# Raman excitation profiles of a polyene C=C stretch from its absorption band

## Problem

I model an octatetraene-like polyene in an alkane by one harmonic C=C stretch and one excited electronic state. All parameters are assumed, so the results are the model's. Frequencies are quoted as wavenumbers, $\omega/2\pi c$.

- Origin $\omega_0$: 33000 cm⁻¹
- Stretch $\Omega$, equal in both states: 1600 cm⁻¹
- Huang–Rhys factor $S$: 1.2
- Homogeneous half-width $\Gamma$: 400 cm⁻¹
- Coordinate-independent (Condon) transition dipole $\mu$: 8 D

The vibration starts in its ground state. I keep the resonant term, omit inhomogeneous broadening and local-field factors, and take a constant refractive index.

Express the $0\to n$ Raman polarizability $\alpha_n$ through the absorption shape. Then find $|\alpha_1|$, $|\alpha_2|$ and the overtone-to-fundamental photon ratio at laser frequencies $\omega_L=\omega_0+m\Omega$, $m=0,1,2$.

## Solution

**Wave packet.** With $b$ the ground-state lowering operator, the excited-state Hamiltonian is $\hbar K$, where

$$K=\omega_0+\Omega(b^\dagger-\sqrt S)(b-\sqrt S).$$

The Kramers–Heisenberg polarizability along the dipole is

$$\alpha_n=\frac{\mu^2}{\hbar}\langle n|(K-\omega_L-i\Gamma)^{-1}|0\rangle=\frac{i\mu^2}{\hbar}\int_0^\infty e^{i\omega_Lt-\Gamma t}\langle n|e^{-iKt}|0\rangle\,dt.$$

Since $e^{iKt}be^{-iKt}=\sqrt S+(b-\sqrt S)e^{-i\Omega t}$, the packet $e^{-iKt}|0\rangle$ is a coherent state of amplitude $\sqrt S(1-e^{-i\Omega t})$. Therefore

$$e^{-\Gamma t}\langle n|e^{-iKt}|0\rangle=\frac{S^{n/2}}{\sqrt{n!}}(1-e^{-i\Omega t})^nC(t),\qquad C(t)=e^{-\Gamma t}\langle0|e^{-iKt}|0\rangle.$$

**Transform.** The absorption shape $I\propto\sigma_{\rm abs}/\omega$, normalised to unit area, obeys $C(t)=\int I(\omega')e^{-i\omega't}d\omega'$ for $t\ge0$. With P denoting the principal value, I define

$$\Phi(\omega)=i\int_0^\infty e^{i\omega t}C(t)\,dt=\mathrm P\!\int\frac{I(\omega')}{\omega'-\omega}\,d\omega'+i\pi I(\omega).$$

In the binomial expansion of $(1-e^{-i\Omega t})^n$, each factor $e^{-ik\Omega t}$ shifts the argument of $\Phi$ by $-k\Omega$:

$$\boxed{\alpha_n=\frac{\mu^2}{\hbar}\frac{S^{n/2}}{\sqrt{n!}}\sum_{k=0}^n(-1)^k\binom nk\Phi(\omega_L-k\Omega)}$$

**Numbers.** Relative to the displaced oscillator, $|0\rangle$ is a coherent state of amplitude $-\sqrt S$. Hence $I$ is a Poisson-weighted progression of Lorentzians, and

$$\Phi(\omega)=e^{-S}\sum_{v=0}^\infty\frac{S^v}{v!}\,\frac1{\omega_0+v\Omega-\omega-i\Gamma}.$$

In wavenumbers, $\Phi$ carries cm and $\mu^2/\hbar$ becomes $\mu^2/hc$. Summing through $v=30$, I get:

| $(\omega-\omega_0)/\Omega$ | Re Φ (cm) | Im Φ (cm) |
|---|---|---|
| −2 | 2.15 × 10⁻⁴ | 2.06 × 10⁻⁵ |
| −1 | 3.51 × 10⁻⁴ | 6.30 × 10⁻⁵ |
| 0 | 3.02 × 10⁻⁴ | 8.16 × 10⁻⁴ |
| 1 | −1.64 × 10⁻⁵ | 9.84 × 10⁻⁴ |
| 2 | −2.45 × 10⁻⁴ | 6.21 × 10⁻⁴ |

For polarizability volumes $V_n=|\alpha_n|/4\pi\varepsilon_0$, the prefactor is $\mu^2/4\pi\varepsilon_0hc$ = 3.22 × 10⁵ Å³ cm⁻¹. At $m=0$ I multiply it by $\sqrt S$ and $|\Phi(\omega_0)-\Phi(\omega_0-\Omega)|$:

$V_1$ = (3.222 × 10⁵ Å³ cm⁻¹) × 1.095 × (7.549 × 10⁻⁴ cm) = 266 Å³.

Photon cross sections scale as $\omega_L(\omega_L-n\Omega)^3|\alpha_n|^2$. Both lines have the same tensor form, so orientational averages cancel in the overtone-to-fundamental ratio

$$R=\left(\frac{\omega_L-2\Omega}{\omega_L-\Omega}\right)^3\left(\frac{V_2}{V_1}\right)^2.$$

| $m$ | Laser (cm⁻¹) | $V_1$ (Å³) | $V_2$ (Å³) | $R$ |
|---|---|---|---|---|
| 0 | 33000 | 266 | 201 | 0.485 |
| 1 | 34600 | 127 | 176 | 1.66 |
| 2 | 36200 | 151 | 147 | 0.819 |

At $m=1$ the absorption is stronger than at $m=0$, yet $V_1$ is smaller, because the absorptive parts of $\Phi(\omega_L)$ and $\Phi(\omega_L-\Omega)$ partly cancel. The principal-value parts then supply 78% of $|\alpha_1|^2$, and the overtone is stronger than the fundamental.

The laser detuning $m$ runs continuously in the figure, which shows the excitation profiles $V_1$ and $V_2$ at fixed $S$ = 1.2, $\Omega$ = 1600 cm⁻¹ and $\Gamma$ = 400 cm⁻¹, together with the absorption band, drawn as $\mathrm{Im}\,\alpha_0/4\pi\varepsilon_0\propto I$. The fundamental peaks near the origin, whereas the absorption peaks near $m=1$, where $V_1$ has fallen below $V_2$.

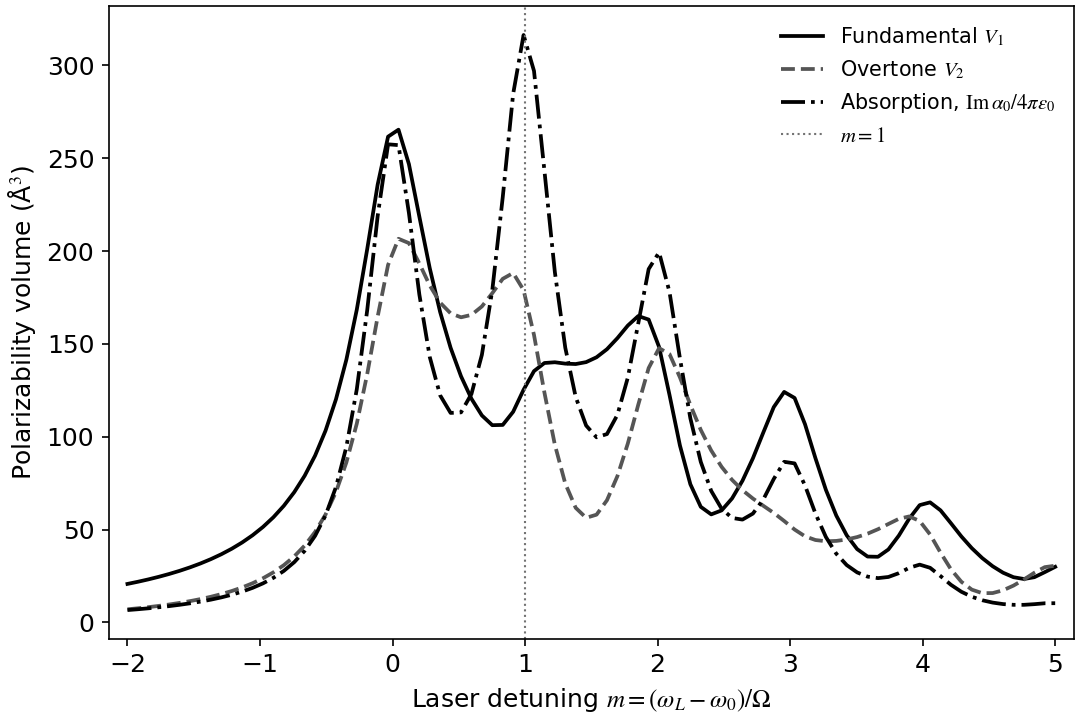

